Dear colleague,

The high-frequency capture time τ∞ = (A + B + C)/(AC) rests on the assumption that the gate switches much faster than every rate of the defect. Below I locate that assumption in the derivation, drop it, and evaluate the first correction for a model of your hydrogen bridge in SiO₂.

Give the defect three states: 1 before the charge transfer, 2′ charged but not yet relaxed, and 2 charged and relaxed. It jumps as a Markov process, forward from 1 to 2′ at the rate a, back from 2′ to 1 at the return rate b, and on from 2′ to 2 at the relaxation rate c. Capture means the first arrival in 2, so emission out of 2 does not enter. The gate voltage is a square wave of period T = 1/f, high from t = 0 to t = DT and low for the rest of the period, with a duty cycle 0 < D < 1. The rates follow the gate without delay; a subscript + marks the high level and a subscript − the low level. I take a₋ = 0, a₊ > 0, and the same c > 0 at both levels. These premises hold throughout. The duty-weighted averages are then

A = Da₊,   B = Db₊ + (1 − D)b₋,   C = c.

Let u(t) and v(t) be the mean times still to elapse before capture for a defect that is in 1 or in 2′, respectively, at time t. During a short step dt a defect in 1 uses up the time dt and moves to 2′ with probability a dt, so u(t) = dt + (1 − a dt)u(t + dt) + a dt v(t + dt). The same bookkeeping for 2′, with no time left to wait once state 2 is reached, gives the pair

du/dt = a(u − v) − 1,   dv/dt = (b + c)v − bu − 1.   (1)

With the columns m = (u, v) and e = (1, 1), and with matrices written row by row, this is

dm/dt = Lm − e,   L = [[a, −a], [−b, b + c]].   (2)

The drive that lies ahead at t + T is the same as at t, so we need the periodic solution of (2). Angle brackets will denote the average over one period. I define the capture time as τ = ⟨u⟩, the mean for a defect that starts in state 1 at a random phase of the wave.

To see where the assumption enters, split the matrix as L = L₀ + s(t)Δ. Here L₀ is L with the rates A, B, C, and the switching function s equals 1 − D in the high phase and −D in the low phase, so that ⟨s⟩ = 0. The difference between the two levels is

Δ = L₊ − L₋ = [[a₊, −a₊], [r, −r]],   r = b₋ − b₊.

Acting on any column, Δ gives the difference of its two components times the column z = (a₊, r). Now average (2) over a period. The derivative of a periodic function averages to zero, which leaves

L₀⟨m⟩ + Δ⟨sm⟩ = e.   (3)

Equation (3) holds at any frequency. The assumption of fast switching serves to discard its second term: as T tends to zero at fixed rates, m changes within a period by an amount of order T, so ⟨sm⟩ tends to ⟨s⟩⟨m⟩ = 0. What remains is L₀m₀ = e. The inverse of L₀ is [[B + C, A], [B, A]]/(AC), and the components of m₀ are

u₀ = τ∞ = (A + B + C)/(AC),   v₀ = (A + B)/(AC).   (4)

Their difference is u₀ − v₀ = 1/A. Under constant high bias the same algebra gives τ₊ = (a₊ + b₊ + c)/(a₊c). Compared with this constant-stress time divided by the duty cycle, the high-frequency time is

τ∞/(τ₊/D) = 1 + (1 − D)(b₋ − a₊ − b₊)/(a₊ + b₊ + c).   (5)

The ratio exceeds 1 when b₋ > a₊ + b₊, and it is large when (1 − D)b₋ is large against a₊ + b₊ + c.

The correction comes from the discarded correlation ⟨sm⟩ between the gate and the remaining waiting time. Let g(t) be the periodic function with dg/dt = s and ⟨g⟩ = 0. It is a triangular wave that climbs from −D(1 − D)T/2 to +D(1 − D)T/2 during the high phase and falls back during the low phase. Its values are spread uniformly between these extremes, so

⟨g²⟩ = D²(1 − D)²T²/12.

To lowest order in T, equation (2) reads dm/dt = sΔm₀, because L₀m₀ cancels e. One integration gives the ripple of m,

m = ⟨m⟩ + gΔm₀ + O(T²).

Next integrate by parts and use (2) again, together with ⟨g⟩ = 0:

⟨sm⟩ = −⟨g dm/dt⟩ = −L₀⟨gm⟩ − Δ⟨gsm⟩.

Insert the ripple on the right. The first average becomes ⟨g²⟩Δm₀ + O(T³). The second becomes ⟨gs⟩⟨m⟩ + ⟨g²s⟩Δm₀ + O(T³), and both of these averages vanish, since gs and g²s are the derivatives of the periodic functions g²/2 and g³/3. Hence ⟨sm⟩ = −⟨g²⟩L₀Δm₀ + O(T³), and (3) yields

⟨m⟩ = m₀ + ⟨g²⟩ L₀⁻¹ Δ L₀ Δ m₀ + O(T³).   (6)

The matrix product can be worked from right to left in three steps. First, Δm₀ = z/A. Second, ΔL₀z is z times the number (A + B)a₊ − (A + B + C)r. Third, the upper component of L₀⁻¹z is [(B + C)a₊ + Ar]/(AC), which equals (b₋ + c)/(Dc) because B + Dr = b₋. Multiplying these factors and dividing by τ∞ gives the result:

τ = τ∞[1 − δ + O(T⁴)],   δ = KT² = K/f²,   (7)

K = [D(1 − D)²/12] (b₋ + c) [b₋ − b₊ − a₊(A + B)/(A + B + C)].   (8)

The remainder in (7) is of fourth order by a symmetry. In terms of the phase θ = t/T, equation (2) is dm/dθ = T(Lm − e). The reflection θ → D − θ maps the square wave onto itself and has the effect of reversing the sign of T. It leaves the period average unchanged, so the expansion of τ contains no odd powers of T.

Since (A + B)/(A + B + C) is less than 1, K is positive whenever b₋ > a₊ + b₊. The condition that lifts τ∞ above τ₊/D therefore also makes τ approach its plateau from below as the frequency rises.

If you start each stress sequence on a rising edge, your mean capture time is u(0) instead of ⟨u⟩. The upper component of the ripple is g/D, so

u(0) = τ − (1 − D)T/2 + O(T²).

This shift is of first order in T, but the effect of the starting phase can be bounded at any frequency. By (1), the difference w = u − v obeys dw/dt = (a + b)w − cv, with v > 0. If w were ever zero or negative, it would keep falling and could not be periodic. Thus w > 0, and (1) gives du/dt ≥ −1. A periodic function that falls no faster than this varies by less than T, so the choice of starting phase changes the capture time by less than one period.

For strong return, with b₋ large against a₊, b₊ and c, equations (7) and (8) reduce to

δ = Dx²/12,   x = (1 − D)b₋T,

where x is the length of the low phase in units of the return time 1/b₋. In this regime the dependence on x can be found to all orders. Suppose that a₊, b₊ and c are small against both 1/T and (1 − D)b₋, and let x be arbitrary. A defect that has not yet captured is then in state 1 with probability close to 1, and in 2′ with a small probability q. To leading order in the small rates, q grows linearly by a₊DT during the high phase and decays by the factor exp(−x) during the low phase. Its periodic value q₀ at the rising edge satisfies q₀ = (q₀ + a₊DT)exp(−x), so

q₀ = a₊DT/[exp(x) − 1].

The time integral of q over the high phase is DT(q₀ + a₊DT/2) = (a₊D²T²/2)coth(x/2). Over the low phase it is the amount lost, a₊DT, divided by b₋. The probability of capture in one period, cT⟨q⟩, is small, so the survival probability decays exponentially at the rate c⟨q⟩:

1/τ = a₊c[D/b₋ + (D²T/2)coth(x/2)].   (9)

Under the same premises (4) becomes τ∞ = (1 − D)b₋/(Da₊c), and (9) takes the form

τ∞/τ = 1 − D + D(x/2)coth(x/2).   (10)

The expansion (x/2)coth(x/2) = 1 + x²/12 + … returns δ = Dx²/12, now by a second route. The whole frequency dependence of (9) sits in its high-phase term. During that phase the strong return is switched off, and a longer period lets more probability collect in 2′ and relax from there. When Dx is large, (9) becomes τ = 2f/(D²a₊c). The capture time is then proportional to the frequency and independent of b₋.

To check (7) and (10), we can solve (2) with no expansion at all. In a phase of length h the matrix L is constant. Define for that phase

E = exp(−Lh),   F = ∫₀ʰ exp(−Lt) dt,   G = ∫₀ʰ (h − t)exp(−Lt) dt.

Integrating (2) backward from the end of the phase gives m(start) = E m(end) + Fe, and the time integral of m over the phase is F m(end) + Ge. Use h = DT for the high phase and h = (1 − D)T for the low phase, and impose periodicity. With I the unit matrix, the full solution is

m(0) = (I − E₊E₋)⁻¹(E₊F₋ + F₊)e,
m(DT) = E₋m(0) + F₋e,
⟨m⟩ = [F₊m(DT) + F₋m(0) + (G₊ + G₋)e]/T,   (11)

and τ is the upper component of the last line.

For the hydrogen bridge I use assumed rates, so the numbers that follow belong to the model and are not measured properties of SiO₂. I assume a relaxation rate c = 1000 s⁻¹ and a return rate at low bias 1000 times as large, b₋ = 1.00 × 10⁶ s⁻¹. At high bias I assume a₊ = 100 s⁻¹ and b₊ = 1000 s⁻¹. The duty cycle is D = 0.5.

The constant-stress time is then τ₊ = 21 ms, and τ₊/D = 42 ms. The plateau (4) lies at τ∞ = 10.03 s, longer than τ₊/D by a factor of 239. Equation (8) gives √K = 102 kHz, so the correction δ = K/f² stays below 0.01 for frequencies above 1.02 MHz.

The table compares three values of the fractional shortening 1 − τ/τ∞: the first correction δ, the strong-return form (10), and the full solution (11). Its last column is the capture time from (11).

f in kHz | x | δ | from (10) | from (11) | τ in s
10000 | 0.0500 | 1.04 × 10⁻⁴ | 1.04 × 10⁻⁴ | 1.04 × 10⁻⁴ | 10.03
1000 | 0.500 | 0.0104 | 0.0103 | 0.0103 | 9.928
300 | 1.67 | 0.116 | 0.0997 | 0.0996 | 9.032
100 | 5 | 1.04 | 0.434 | 0.433 | 5.684
10 | 50 | 104 | 0.923 | 0.921 | 0.7969

At 1000 kHz the first correction is 1.04 percent, against 1.03 percent from the full solution. The bound on the effect of the starting phase is T/τ = 1.0 × 10⁻⁷ there, far below δ. At 100 kHz δ exceeds 1, so the truncated series (7) would give a negative time and you need (10) or (11). At 10 kHz, where (a₊ + b₊ + c)DT has grown to 0.105, the time from (10) differs from the full solution by 3.2 percent.

A frequency that is high compared with the relaxation rate and the capture rate is thus not enough to reach the plateau. At 100 kHz the frequency is 100 times c and 1.0 × 10⁶ times 1/τ∞, yet τ is 57 percent of τ∞. Under the strong-return premises of (10), the ratio τ/τ∞ at a given duty cycle is set by x, which compares the return rate at low bias with the frequency.

The capture time climbs from near τ₊/D, grows almost in proportion to the frequency, and bends over to the plateau τ∞ only around f = √K = 102 kHz. The plot shows this for the full solution (11) and the strong-return form (10), with the assumed rates held fixed and D = 0.5. The two curves part only at low frequencies, where a₊, b₊ and c are no longer small against 1/T.

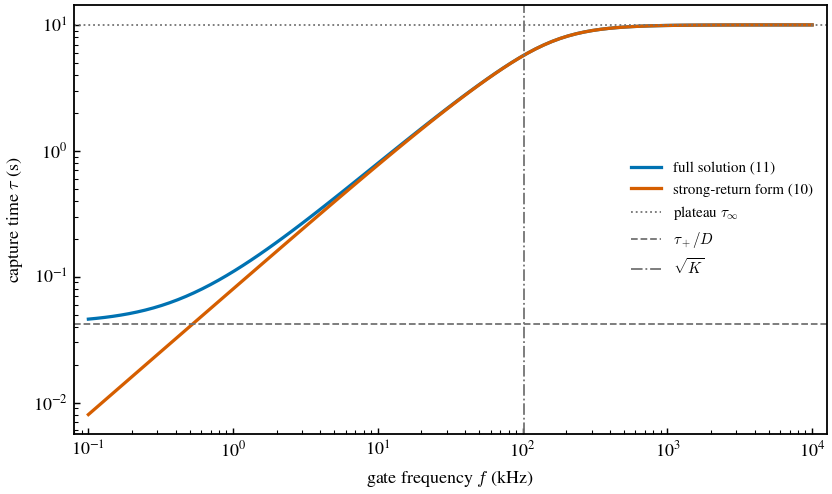

This also lets you extract that rate. By (7), a plot of τ against 1/f² near the plateau is a straight line with intercept τ∞ and slope −Kτ∞. For strong return, K = D(1 − D)²b₋²/12 gives b₋. If (1 − D)b₋ is also large against a₊, b₊ and c, the intercept then gives the product a₊c = (1 − D)b₋/(Dτ∞). A line through the first two rows of the table, with unrounded times, yields b₋ = 9.93 × 10⁵ s⁻¹ and a₊c = 9.90 × 10⁴ s⁻², against the model's input values of 1.00 × 10⁶ s⁻¹ and 1.00 × 10⁵ s⁻².